# Wigner's theorem

## Conventions and statement

Let $\mathcal H$ be a separable complex Hilbert space of dimension $N\ge 2$, finite or infinite. The inner product is antilinear in its first argument, a star denotes complex conjugation, and $\{X,Y\}=XY+YX$. A pure state is a ray $[\psi]$, the set of multiples $e^{i\theta}\psi$ of a unit vector, or equivalently the projector $P_\psi=|\psi\rangle\langle\psi|$. Every ray counts as a state. The transition probability between two rays is

$$p(\phi,\psi)=|\langle\phi|\psi\rangle|^2=\operatorname{tr}(P_\phi P_\psi).\tag{1}$$

By the equality case of the Cauchy–Schwarz inequality, $p=1$ if and only if the rays coincide. A *symmetry* is a bijection $T$ of the set of rays that preserves $p$ for every pair. We write $T[\psi]$ for the image ray and $T(P_\psi)$ for its projector.

A *unitary* operator is a linear bijection of $\mathcal H$ with $\langle U\phi|U\psi\rangle=\langle\phi|\psi\rangle$. An *antiunitary* operator is an antilinear bijection, $U(\lambda\phi+\mu\psi)=\lambda^*U\phi+\mu^*U\psi$, with $\langle U\phi|U\psi\rangle=\langle\phi|\psi\rangle^*$. An inverse has the type of the original operator. A product of two operators of the same type is unitary, and a product of one of each type is antiunitary. Either type *induces* a symmetry through $T[\psi]=[U\psi]$.

The *Bargmann invariant* of three rays is

$$\Delta(a,b,c)=\langle a|b\rangle\langle b|c\rangle\langle c|a\rangle=\operatorname{tr}(P_aP_bP_c).\tag{2}$$

Each vector occurs once as a bra and once as a ket, so its phase drops out. For any orthonormal pair $e_0,e_1$,

$$\Delta\left(e_0,\frac{e_0+e_1}{\sqrt2},\frac{e_0+ie_1}{\sqrt2}\right)=\frac1{\sqrt2}\cdot\frac{1+i}{2}\cdot\frac1{\sqrt2}=\frac{1+i}{4}.\tag{3}$$

Thus $N\ge2$ guarantees a triple whose invariant is not real.

**Theorem.**

1. Every symmetry $T$ is induced by a unitary or an antiunitary operator $U$.
2. This operator is unique up to a constant phase factor; in particular, $T$ fixes its type.
3. $T$ keeps every Bargmann invariant if $U$ is unitary and conjugates every one if $U$ is antiunitary.
4. Let a connected Lie group $G$ act by symmetries, with $T_{g_1}T_{g_2}=T_{g_1g_2}$ and with $T_g(P)$ continuous in $g$ for each $P$. Then every $T_g$ is induced by a unitary operator.

Continuity refers to the Hilbert–Schmidt norm, $\|X\|^2=\operatorname{tr}(X^\dagger X)$. The composition law and bijectivity make the identity of $G$ act as the identity map.

## First derivation: amplitudes in a basis

The method is to recover the amplitudes of an image state from its transition probabilities to probe states.

### Step 1. The image of a basis

Choose an orthonormal basis $e_0,e_1,\dots$ and a unit vector $f_j$ in each ray $T[e_j]$. Since $p$ is preserved, the $f_j$ are orthonormal. They are also complete. Because $T$ is onto, a ray orthogonal to all the $f_j$ would be the image of a ray orthogonal to all the $e_j$, and there is no such ray.

Expand a unit vector $\psi$ and a representative $\psi'$ of $T[\psi]$ as

$$\psi=\sum_j z_je_j,\qquad \psi'=\sum_j z'_jf_j .$$

Preservation of $p(e_j,\psi)$ gives

$$|z'_j|=|z_j|.\tag{4}$$

In particular, an amplitude that vanishes in $\psi$ vanishes in $\psi'$.

### Step 2. Fixing the phases of the new basis

For each $j\ge1$ introduce two probe states,

$$q_j=\frac{e_0+e_j}{\sqrt2},\qquad r_j=\frac{e_0+ie_j}{\sqrt2}.$$

By (4), $T[q_j]$ has a representative $(f_0+e^{i\theta_j}f_j)/\sqrt2$. The phase of $f_j$ is still free, so we absorb $e^{i\theta_j}$ into it. Likewise $T[r_j]$ has a representative $(f_0+\zeta_jf_j)/\sqrt2$ with $|\zeta_j|=1$. The probability $p(q_j,r_j)=1/2$ must be preserved, which requires

$$\frac{|1+\zeta_j|^2}{4}=\frac{1+\operatorname{Re}\zeta_j}{2}=\frac12 .$$

Hence $\zeta_j=is_j$ with $s_j=\pm1$, and

$$T[q_j]=\left[\frac{f_0+f_j}{\sqrt2}\right],\qquad T[r_j]=\left[\frac{f_0+is_jf_j}{\sqrt2}\right].\tag{5}$$

### Step 3. The amplitudes of an image state

Suppose $z_0\ne0$. By (4) we may choose the representatives $\psi$ and $\psi'$ so that $z_0=z'_0$ is real and positive. The probabilities to the probes are then given by

$$\begin{aligned}2p(q_j,\psi)&=|z_0+z_j|^2=z_0^2+|z_j|^2+2z_0\operatorname{Re}z_j,\\ 2p(r_j,\psi)&=|z_0-iz_j|^2=z_0^2+|z_j|^2+2z_0\operatorname{Im}z_j.\end{aligned}$$

Computed between the image rays with (5), the same two quantities are

$$\begin{aligned}|z_0+z'_j|^2&=z_0^2+|z'_j|^2+2z_0\operatorname{Re}z'_j,\\ |z_0-is_jz'_j|^2&=z_0^2+|z'_j|^2+2z_0s_j\operatorname{Im}z'_j.\end{aligned}$$

Equating them, using (4) and dividing by $2z_0$, we obtain

$$z'_j=\operatorname{Re}z_j+is_j\operatorname{Im}z_j.\tag{6}$$

Each amplitude is therefore copied or conjugated. The choice $s_j$ was fixed in Step 2 and does not depend on $\psi$.

### Step 4. All the signs agree

For $N=2$ there is a single sign. For $N\ge3$ take distinct $j,k\ge1$ and the states

$$\chi=\frac{e_0+e_j+e_k}{\sqrt3},\qquad \eta=\frac{e_0+ie_j+ie_k}{\sqrt3},$$

for which $p(\chi,\eta)=|1+2i|^2/9=5/9$. By (6) their images are represented by $\chi'=(f_0+f_j+f_k)/\sqrt3$ and $\eta'=(f_0+is_jf_j+is_kf_k)/\sqrt3$, so that

$$p(\chi',\eta')=\frac{1+(s_j+s_k)^2}{9}.\tag{7}$$

This equals $5/9$ for equal signs and $1/9$ for opposite signs. All the $s_j$ must therefore have one common value $s$.

### Step 5. The operator

Define

$$U\sum_jz_je_j=\begin{cases}\sum_jz_jf_j,&s=+1,\\ \sum_jz_j^*f_j,&s=-1.\end{cases}\tag{8}$$

Both bases are complete, so by Parseval's identity $U$ is unitary in the first case and antiunitary in the second. Equation (6) states that $T[\psi]=[U\psi]$ whenever $z_0\ne0$.

Now let $z_0=0$. The unit vector $\phi=(e_0+\psi)/\sqrt2$ has a nonzero amplitude on $e_0$, so its image is represented by $U\phi=(f_0+U\psi)/\sqrt2$. By (4), $\psi'$ is orthogonal to $f_0$. Preservation of $p(\phi,\psi)=1/2$ then gives

$$\tfrac12=|\langle U\phi|\psi'\rangle|^2=\tfrac12|\langle U\psi|\psi'\rangle|^2 .$$

Thus $[\psi']=[U\psi]$ here as well, and part 1 is proved.

### Step 6. Uniqueness

Let $U_1$ and $U_2$, each of either type, induce $T$. Then $W=U_2^{-1}U_1$ maps every ray to itself, so $We_j=\lambda_je_j$ with $|\lambda_j|=1$. The vector $Wq_j=(\lambda_0e_0+\lambda_je_j)/\sqrt2$ must lie in $[q_j]$, which forces $\lambda_j=\lambda_0$.

If $W$ were antilinear, $Wr_1=\lambda_0(e_0-ie_1)/\sqrt2$ would be orthogonal to $r_1$ instead of lying in its ray. Hence $W$ is linear and equals $\lambda_0$ times the identity. The operators $U_1$ and $U_2$ have the same type and differ by a phase factor, which is part 2.

### Step 7. The invariant and connected groups

Evaluate (2) on the representatives $Ua$, $Ub$, $Uc$. A unitary operator keeps each of the three factors, and an antiunitary operator conjugates each. This is part 3.

For part 4, the inverse function theorem shows that the image of the exponential map of $G$ contains a neighbourhood of the identity. The subgroup generated by this image is therefore open. It is also closed, since its complement is a union of open cosets. As $G$ is connected, the subgroup is all of $G$. Every element is consequently a finite product

$$g=\exp\xi_1\cdots\exp\xi_m$$

with the $\xi_l$ in the Lie algebra. Each factor is a square, $\exp\xi=[\exp(\xi/2)]^2$. If $V$ induces $T_{\exp(\xi/2)}$, the composition law shows that $V^2$ induces $T_{\exp\xi}$, and $V^2$ is unitary whichever type $V$ has. So $T_g$ is induced by a product of unitary operators, which proves part 4.

## Second derivation: the algebra of operators

The method is to extend $T$ to a linear map on operators and to show that this map keeps or reverses the order of products. No result of the first derivation is used. Let $\mathcal F$ be the algebra of finite sums of operators $|\phi\rangle\langle\psi|$. By the spectral theorem, each Hermitian element of $\mathcal F$ is a finite real combination of mutually orthogonal rank-one projectors.

### Step 1. Linear extension

For any finite real combination $A=\sum_k\alpha_kP_k$ of rank-one projectors, orthogonal or not, set

$$\Phi(A)=\sum_k\alpha_kT(P_k).$$

Preservation of (1) gives

$$\Big\|\sum_k\alpha_kT(P_k)\Big\|^2=\sum_{k,l}\alpha_k\alpha_l\operatorname{tr}(P_kP_l)=\Big\|\sum_k\alpha_kP_k\Big\|^2.\tag{9}$$

Apply (9) to the difference of two decompositions of the same $A$. The right side vanishes, so both decompositions give the same $\Phi(A)$. Thus $\Phi$ is well defined and real-linear, and it preserves the norm.

Every $X\in\mathcal F$ has a unique form $A+iB$ with $A$ and $B$ Hermitian. The definition $\Phi(X)=\Phi(A)+i\Phi(B)$ makes $\Phi$ complex-linear on $\mathcal F$. Since each projector has unit trace and $\|X\|^2=\|A\|^2+\|B\|^2$,

$$\Phi(X^\dagger)=\Phi(X)^\dagger,\qquad \operatorname{tr}\Phi(X)=\operatorname{tr}X,\qquad \|\Phi(X)\|=\|X\|.\tag{10}$$

### Step 2. Anticommutators are preserved

Take for $A=\sum_k\alpha_kP_k$ a spectral decomposition. The $P_k$ are mutually orthogonal, and therefore so are the projectors $T(P_k)$. It follows that

$$\Phi(A)^2=\sum_k\alpha_k^2\,T(P_k)=\Phi(A^2).$$

Replace $A$ by $A+B$ and subtract the same identity for $A$ and for $B$. The result is $\Phi(\{A,B\})=\{\Phi(A),\Phi(B)\}$ for Hermitian $A$ and $B$. Both sides are complex-bilinear, so

$$\Phi(\{X,Z\})=\{\Phi(X),\Phi(Z)\}\quad\text{for all }X,Z\in\mathcal F.\tag{11}$$

The case $Z=X$ gives $\Phi(X^2)=\Phi(X)^2$, whether or not $X$ is Hermitian.

### Step 3. The two alternatives

Fix a unit vector $e$ and a representative $e'$ of $T[e]$. Write $P=P_e$, $P'=P_{e'}$ and $Q'=1-P'$. For any vector $x$ orthogonal to $e$, the transition operator $X=|x\rangle\langle e|$ obeys

$$\{P,X\}=X,\qquad X^2=0 .$$

By (11), its image $Y=\Phi(X)$ obeys $\{P',Y\}=Y$ and $Y^2=0$. Multiplying the first relation on both sides by $P'$ gives $P'YP'=0$, and multiplying it on both sides by $Q'$ gives $Q'YQ'=0$. What remains of $Y$ is

$$Y=|u\rangle\langle e'|+|e'\rangle\langle v|,\tag{12}$$

with $u$ and $v$ orthogonal to $e'$. Here $u(x)=Ye'$ is linear in $x$, while $v(x)=Y^\dagger e'$ is antilinear in $x$. The second relation now reads

$$Y^2=|u\rangle\langle v|+\langle v|u\rangle P'=0.\tag{13}$$

Multiplication on both sides by $Q'$ leaves $|u\rangle\langle v|=0$. For each $x$, therefore, $u(x)=0$ or $v(x)=0$.

The same alternative holds for all $x$. Suppose that $u(x_1)\neq0$ and $v(x_2)\ne0$. Then $v(x_1)=0$ and $u(x_2)=0$. By additivity, $u(x_1+x_2)=u(x_1)$ and $v(x_1+x_2)=v(x_2)$ would both be nonzero, contrary to (13). Hence either $v$ vanishes identically or $u$ does.

### Step 4. The operator

Let $w(x)$ denote the surviving map, $u(x)$ or $v(x)$. Equation (12) gives $\|Y\|=\|w\|$, and (10) then gives $\|w(x)\|=\|x\|$. In either case

$$\{X,X^\dagger\}=|x\rangle\langle x|+\|x\|^2P,\qquad \{Y,Y^\dagger\}=|w\rangle\langle w|+\|w\|^2P',$$

so (11) implies $\Phi(|x\rangle\langle x|)=|w\rangle\langle w|$.

An arbitrary vector has the form $\psi=ze+x$ with $x$ orthogonal to $e$, and

$$|\psi\rangle\langle\psi|=|z|^2P+z^*X+zX^\dagger+|x\rangle\langle x| .$$

The image of every term is now known:

$$\Phi(|\psi\rangle\langle\psi|)=|z|^2P'+z^*Y+zY^\dagger+|w\rangle\langle w| .$$

Insert $Y=|u\rangle\langle e'|$ or $Y=|e'\rangle\langle v|$. The right side factorises as $|U\psi\rangle\langle U\psi|$, where

$$U(ze+x)=\begin{cases}ze'+u(x),&v\equiv0,\\ z^*e'+v(x),&u\equiv0.\end{cases}\tag{14}$$

The first map is linear, the second is antilinear, and both preserve norms. By the polarisation identity, the first keeps inner products and the second conjugates them. Since $T$ is onto, the range of $U$ meets every ray, and since that range is closed under multiplication by scalars, it is all of $\mathcal H$. So $U$ is unitary or antiunitary and induces $T$, which is part 1.

### Step 5. Uniqueness

If $U_1$ and $U_2$ both induce $T$, then $W=U_2^{-1}U_1$ satisfies $WP_\psi W^{-1}=P_\psi$ for every ray. It therefore commutes with every Hermitian element of $\mathcal F$. For $N\ge2$ there are two such elements $A$ and $B$ that do not commute, for instance the projectors on two distinct nonorthogonal rays. The operator $C=i(AB-BA)$ is then Hermitian and nonzero. An antilinear $W$ would give $WCW^{-1}=-C$, a contradiction.

Thus $W$ is linear and commutes with all of $\mathcal F$. Applying $W|\psi\rangle\langle e|=|\psi\rangle\langle e|W$ to $e$ yields $W\psi=\langle e|We\rangle\,\psi$ for every $\psi$. So $W$ is a constant phase factor, which is part 2.

### Step 6. The invariant and connected groups

In terms of $U$, the map $\Phi$ is

$$\Phi(X)=\begin{cases}UXU^{-1},&U\text{ unitary},\\ UX^\dagger U^{-1},&U\text{ antiunitary}.\end{cases}\tag{15}$$

Indeed, in each case both sides are complex-linear in $X$ and agree on the projectors, which span $\mathcal F$. The first form keeps the order of a product and the second reverses it. Since $\Phi$ preserves traces, the invariant of the image triple is $\operatorname{tr}(P_aP_bP_c)=\Delta$ in the first case and $\operatorname{tr}(P_cP_bP_a)=\Delta^*$ in the second. This is part 3.

For part 4, let $a,b,c$ be the triple in (3) and define

$$\sigma(g)=4\operatorname{Im}\operatorname{tr}\big[T_g(P_a)\,T_g(P_b)\,T_g(P_c)\big].\tag{16}$$

By part 3, $\sigma(g)=+1$ for the unitary type and $\sigma(g)=-1$ for the antiunitary type. The trace is linear in each of its three factors and is bounded in modulus by the product of their norms, so $\sigma$ is continuous. A continuous function from a connected space to $\{+1,-1\}$ is constant. At the identity $\sigma=+1$, and hence every $T_g$ is of the unitary type.

## What each route assumes

**Shared premises.** Both routes use complex scalars and the preservation of (1) for every pair of rays, superpositions included. Neither uses a Hamiltonian. Neither assumes that $T$ is continuous in the state: this follows from $\|P_\phi-P_\psi\|^2=2[1-p(\phi,\psi)]$. Both need $N\ge2$ for part 2. For $N=1$ there is a single ray, and the unitary map $z\mapsto z$ and the antiunitary map $z\mapsto z^*$ induce the same symmetry.

**The amplitude route.** It uses a countable orthonormal basis, Parseval's identity, and probe states. Surjectivity enters at the start, to make the image basis complete. The two alternatives arise as the two roots $\zeta_j=\pm i$, and for $N\ge3$ the test (7) ties the roots together. The proof of part 4 uses the composition law and the exponential map, and makes no use of continuity in $g$. It therefore applies to any action by symmetries of any group whose elements are products of squares.

**The operator route.** It uses the trace, the spectral theorem for Hermitian operators of finite rank, and one reference vector. It needs no basis, so it holds without separability. The two alternatives arise from $X^2=0$, and additivity ties them together in the same way for every $N\ge2$. The proof of part 4 uses continuity and connectedness, and uses the composition law only to make the identity of $G$ act as the identity map. It therefore applies to any continuous path of symmetries that starts at the identity map.

In this route surjectivity enters at the end of Step 4. Without it, the argument still shows that a ray map preserving $p$ is induced by a linear or antilinear isometry. For finite $N$ an isometry is onto, so bijectivity follows from the preservation of $p$. For infinite $N$ it is a separate premise: the shift $e_j\mapsto e_{j+1}$ preserves $p$ but misses the ray $[e_0]$.

**Connectedness.** Part 4 fails if this premise is dropped. Conjugation of all amplitudes in a basis, together with the identity, forms a two-element group with an antiunitary member.

## Three levels of a transmon

Model an aluminium transmon, a Josephson junction shunted by a capacitor, at zero offset charge by

$$H=\sum_n\Big[4E_Cn^2|n\rangle\langle n|-\frac{E_J}{2}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big)\Big],$$

where the integer $n$ counts the Cooper pairs transferred across the junction. Take the assumed parameters $E_C/h$ = 0.25 GHz and $E_J/h$ = 12.5 GHz; the numbers below belong to this model. Let $e_0,e_1,e_2$ be the three lowest eigenvectors, with energies $\hbar\omega_j$ measured from the ground state, and take their span as $\mathcal H$. Diagonalisation with $|n|\le15$ gives $\omega_1/2\pi$ = 4.735 GHz and $\omega_2/2\pi$ = 9.184 GHz. The two level spacings differ by $(2\omega_1-\omega_2)/2\pi$ = 287 MHz.

### Evolution and time reversal

Free evolution $U(t)$ multiplies $e_j$ by $e^{-i\omega_jt}$. It is an action of the connected group of time translations and is unitary, in agreement with part 4. The antiunitary operator $K$ that conjugates the three amplitudes satisfies $KU(t)K^{-1}=U(-t)$, so it reverses time.

To distinguish the two types, take three states on one trajectory,

$$a=\frac{e_0+e_1+e_2}{\sqrt3},\qquad b=U(\tau)a,\qquad c=U(2\tau)a .$$

With $\theta_j=\omega_j\tau$ and $\theta_0=0$, equation (2) becomes

$$\Delta=\frac1{27}\Big(\sum_je^{-i\theta_j}\Big)^2\sum_le^{2i\theta_l}=\frac1{27}\sum_{j,k,l}e^{i(2\theta_l-\theta_j-\theta_k)}.$$

In the imaginary part, terms with a repeated index vanish or cancel in pairs. The six remaining terms give $\tfrac{2}{27}(\sin\alpha+\sin\beta+\sin\gamma)$, with $\alpha=-\theta_1-\theta_2$, $\beta=2\theta_1-\theta_2$ and $\gamma=2\theta_2-\theta_1$. These angles add to zero, so the sum of their sines is $-4\sin(\alpha/2)\sin(\beta/2)\sin(\gamma/2)$, and

$$\operatorname{Im}\Delta=\frac8{27}\sin\frac{\theta_1+\theta_2}{2}\,\sin\frac{2\theta_1-\theta_2}{2}\,\sin\frac{2\theta_2-\theta_1}{2}.\tag{17}$$

The middle sine vanishes for equally spaced levels, so this triple needs the anharmonicity of the circuit to have a nonreal invariant.

The table gives the triple for $\tau$ = 2 ns, its image under the unitary pulse $R=\exp[-i\tfrac{\pi}{4}(|e_0\rangle\langle e_1|+|e_1\rangle\langle e_0|)]$, and its image under $K$. In each row $p(b,c)=p(a,b)$.

| Operation | $p(a,b)$ | $p(c,a)$ | $\operatorname{Re}\Delta$ | $\operatorname{Im}\Delta$ |
|---|---|---|---|---|
| identity | 0.1422 | 0.5784 | 0.0319 | 0.1033 |
| $R$ | 0.1422 | 0.5784 | 0.0319 | 0.1033 |
| $K$ | 0.1422 | 0.5784 | 0.0319 | -0.1033 |

The transition probabilities agree in all three rows, while $K$ reverses the nonzero $\operatorname{Im}\Delta$. By part 3, no unitary operator carries each of these three rays to its own time-reversed image. No drive described by a Hermitian Hamiltonian on $\mathcal H$ can do so, since its propagator is unitary.

The triple and its image under $K$ have opposite values of $\operatorname{Im}\Delta$ at every time step $\tau$, whereas its image under $R$ shares the curve of the triple itself. The figure shows this at short time steps for $E_C/h$ = 0.25 GHz and $E_J/h$ = 12.5 GHz. The fast oscillation comes from the outer sines in (17) and its slowly growing amplitude from the middle one; for equally spaced levels both curves would collapse onto the line $\operatorname{Im}\Delta=0$.

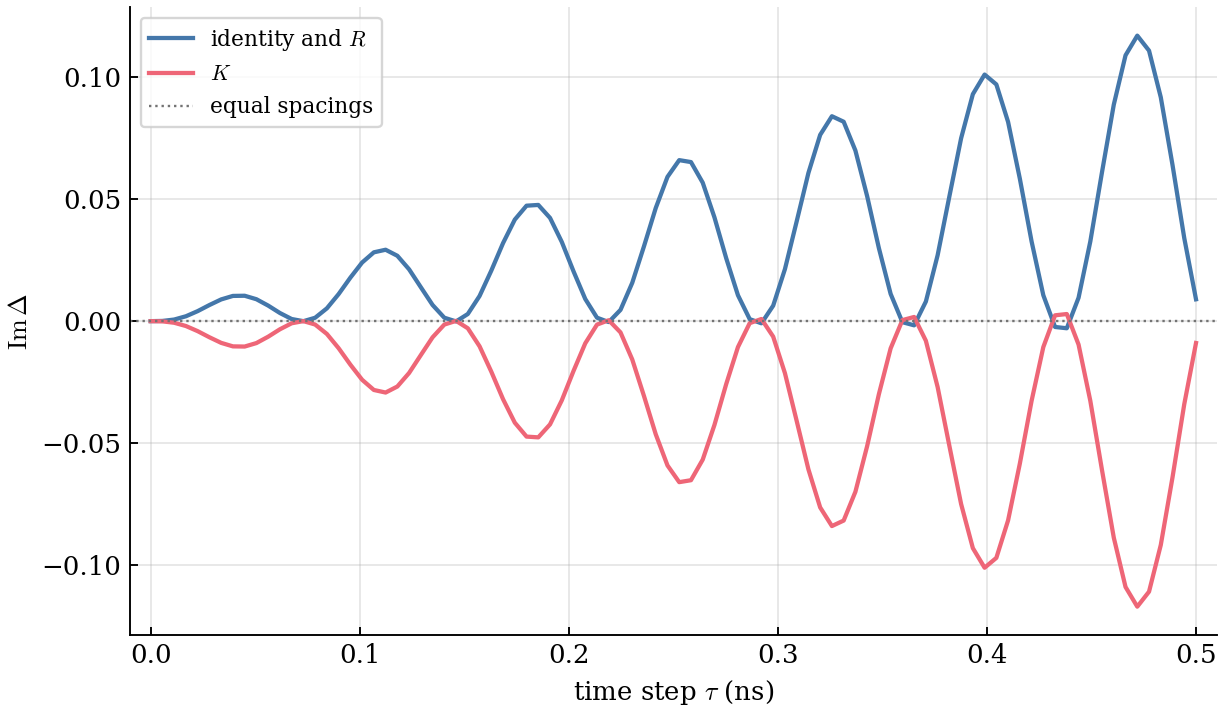

### Why one level cannot be reversed alone

Consider the rule that, with $z_0>0$, keeps $z_1$ and conjugates $z_2$. It preserves the three level populations. In the amplitude route it corresponds to $s_1=+1$ and $s_2=-1$, and by (7) it lowers $p(\chi,\eta)$ from $5/9$ to $1/9$. It is therefore not a symmetry.

In the operator route, the same choice of signs is made by the linear map that exchanges the $(0,2)$ and $(2,0)$ entries of a $3\times3$ matrix. This map has all three properties (10). For $e=e_0$ and $x=e_1+e_2$, however, it gives $Y=|e_1\rangle\langle e_0|+|e_0\rangle\langle e_2|$, so that $Y^2=|e_1\rangle\langle e_2|\neq0$, in conflict with (13). It also sends $P_\eta$ to

$$\frac13\begin{pmatrix}1&-i&i\\ i&1&1\\ -i&1&1\end{pmatrix},$$

whose eigenvalues are $2/3$, $2/3$ and $-1/3$. This matrix is not a projector, so the map violates the premise that rays go to rays, on which (11) rests. Once the image basis is fixed as in (5), a symmetry of the three levels conjugates both excited-state amplitudes or neither.